Paddle shear from tin plating currents: an inverse problem

Square pads on a bump-pad test electrode lie flush in an insulating plane, with one side parallel to the paddle stroke. Each pad is driven alone at its limiting current for Sn²⁺ + 2e⁻ → Sn. A flat paddle face, parallel to the plane, slides slowly back and forth close above the pads and covers them throughout the cycle. The current is averaged over whole cycles. How strong is the wall shear, and how much of the current is not tin transport?

THE DATA

The readings below were made for this exercise and rounded as data are. Cathodic current densities are counted positive.

Pad length L (µm) | cycle-averaged current density (mA/cm²)
25 | 18.9
100 | 12.5
200 | 10.2

Each reading has an independent standard uncertainty σ = 0.1 mA/cm². The paddle frequency is 0.05 Hz and its displacement amplitude is A = 100 mm. The gap h between the paddle face and the pads is not known. The bulk Sn²⁺ concentration is c = 10 mol/m³, with a relative standard uncertainty of 1 %. The model takes an assumed diffusivity D = 7 × 10⁻¹⁰ m²/s, with an assumed relative standard uncertainty of 3 %.

Two parameters are unknown:
• s₀, the amplitude of the wall shear rate s(t) = s₀ cos(ωt);
• b, a background current density, constant in time and equal on all pads.

The premises are these. Excess supporting electrolyte removes migration of Sn²⁺. The velocity is linear in the distance y from the wall up to the paddle face, and the depleted layer is thin compared with the gap. Diffusion along the wall is dropped (Lévêque limit), and the concentration follows the shear without delay (quasi-steady limit).

STEP 1. ONE INSTANT, ONE PAD

Let x be the distance from the upstream edge. At steady shear s > 0 the concentration C obeys

s y ∂C/∂x = D ∂²C/∂y²,

with C = 0 on the pad and C = c far away. Put η = y [s/(9Dx)]^(1/3). The equation becomes C″ + 3η²C′ = 0, where primes mean d/dη. Its solution is

C/c = [1/Γ(4/3)] ∫₀^η exp(−q³) dq.

The wall slope gives the local tin current density

i(x) = 2FcD [s/(9Dx)]^(1/3) / Γ(4/3).

Stop and predict: how does the pad average depend on L?

The mean of x^(−1/3) from 0 to L is (3/2)L^(−1/3). Hence

i_steady = 2FcG D^(2/3) (s/L)^(1/3), with G = 3/[2·9^(1/3) Γ(4/3)] = 0.8075.

A shorter pad draws a higher current density, because the depleted layer thickens downstream as x^(1/3) and has less length in which to grow.

STEP 2. ONE FULL CYCLE

Stop and predict: the shear averages to zero over a cycle. Does the tin current?

It does not. Reversal swaps the upstream and downstream edges but leaves the pad average unchanged, so s is replaced by |s|. The required average is that of |cos φ|^(1/3), with φ = ωt. By symmetry it equals

g = (2/π) ∫₀^(π/2) (cos φ)^(1/3) dφ.

The substitution v = cos²φ turns the integral into half the beta function B(2/3, 1/2). Therefore

g = Γ(2/3)/[√π Γ(7/6)] = 0.8235.

The cycle-averaged limiting current of tin is this fraction of the current at steady shear s₀. With the background included, the model for the readings is

⟨i⟩ = b + 2FcgG D^(2/3) (s₀/L)^(1/3).

STEP 3. INVERT TWO READINGS

Call the readings on the shortest and longest pads i₁ and i₂. Their lengths differ by a factor of 8.

Stop and predict: by what factor do their tin currents differ?

The factor is 8^(1/3) = 2. Let a be the tin contribution on the longest pad, of length L₂. Then

i₁ = b + 2a and i₂ = b + a,

so that

a = i₁ − i₂ = 8.70 mA/cm²,
b = 2i₂ − i₁ = 1.50 mA/cm².

Solving the expression for a for the shear gives

s₀ = (L₂/D²) [a/(2FcgG)]³ = 127 s⁻¹.

The paddle's peak speed is ωA, so the linear velocity profile gives the gap as h = ωA/s₀ = 0.25 mm.

STEP 4. TEST THE READING LEFT OUT

The middle pad has not been used. Its tin contribution is ua, with u = (L₂/L)^(1/3) = 1.260. The predicted reading is

b + ua = (2 − u)i₂ + (u − 1)i₁ = 12.5 mA/cm².

The measured value differs from it by 0.039 mA/cm². All three readings carry errors, so the standard uncertainty of this difference is

σ √[1 + (2 − u)² + (u − 1)²] = 0.13 mA/cm².

The difference is smaller than its standard uncertainty, so the third reading agrees with the model at that level.

The plot below shows the cycle-averaged current density against u = (L₂/L)^(1/3), with a = 8.70 mA/cm² and b = 1.50 mA/cm² held fixed. The model is a straight line through the two readings that determined it, and it meets the background b at u = 0. The reading left out falls close to this line.

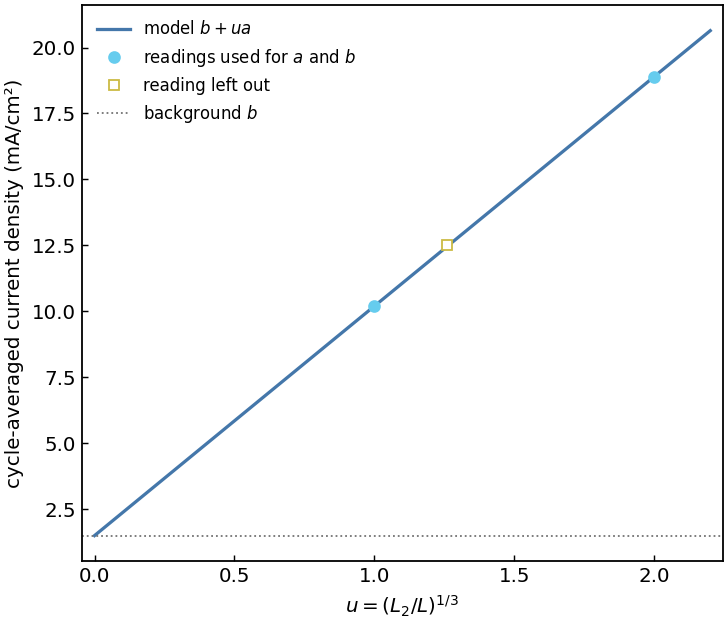

Stop and predict: does this agreement confirm the cosine waveform?

It does not. The factor g is the same on all pads and enters a together with s₀^(1/3). The comparison tests the dependence on L, while the waveform remains a premise.

STEP 5. CARRY THE ERRORS THROUGH

Stop and predict: which is amplified more in s₀, a relative error in c or one in D?

Take the logarithm of the shear formula and differentiate:

δs₀/s₀ = 3 δa/a − 3 δc/c − 2 δD/D.

The concentration error is tripled and the diffusivity error doubled. Since a is a difference of two independent readings, its variance is 2σ². For independent errors in the readings, c and D, first-order propagation gives

(σ_s/s₀)² = 18(σ/a)² + 9(σ_c/c)² + 4(σ_D/D)².

The three contributions to the relative standard uncertainty, before adding in quadrature, are:

readings: 4.9 %
concentration: 3.0 %
diffusivity: 6.0 %

Together they give 8.3 %. For the background, b = 2i₂ − i₁ gives a variance of 4σ² + σ², so σ_b = √5 σ. The inferred parameters are

s₀ = 127 s⁻¹, standard uncertainty 11 s⁻¹;
b = 1.50 mA/cm², standard uncertainty 0.22 mA/cm².

The reading errors also tie the two results together. The covariance of a and b is −σ² − 2σ² = −3σ², and their correlation coefficient is −3/√10 = −0.949. A reading error that raises the inferred shear therefore tends to lower the inferred background.

Stop and predict: would perfect current readings remove most of the error in s₀?

They would not. With σ = 0 the relative uncertainty is still 6.7 %. The diffusivity gives the largest single contribution here.

STEP 6. CHECK THE LIMITS AGAINST THE ANSWER

At peak shear the depleted layer has a thickness of order (DL/s₀)^(1/3). Diffusion crosses it in a time of order

τ = [L²/(Ds₀²)]^(1/3).

The quasi-steady limit is ωτ → 0. This product is largest on the longest pad, where it is 0.048. The Lévêque limit is D/(s₀L²) → 0. That ratio is largest on the shortest pad, where it is 0.0088.

Stop and predict: the shear vanishes twice per cycle. What happens to the quasi-steady premise there?

At a small phase distance ψ from reversal, the shear is about s₀ψ and the response time about τψ^(−2/3). The time left to reversal is ψ/ω. The two times match at ψ of order (ωτ)^(3/5). Inside that window the current lags the shear, but the window's share of the cycle tends to zero with ωτ. The factor g belongs to this limit.

STEP 7. A LAST PREDICTION

Suppose someone treats the cycle average as if the shear were steady and sets g = 1. Is the inferred shear amplitude too high or too low?

It is too low. The same a must then come from a shear g³s₀, which is 71.0 s⁻¹. The cube that amplifies errors in the data also amplifies this error in the model: a factor of 0.824 in current becomes a factor of 0.558 in shear.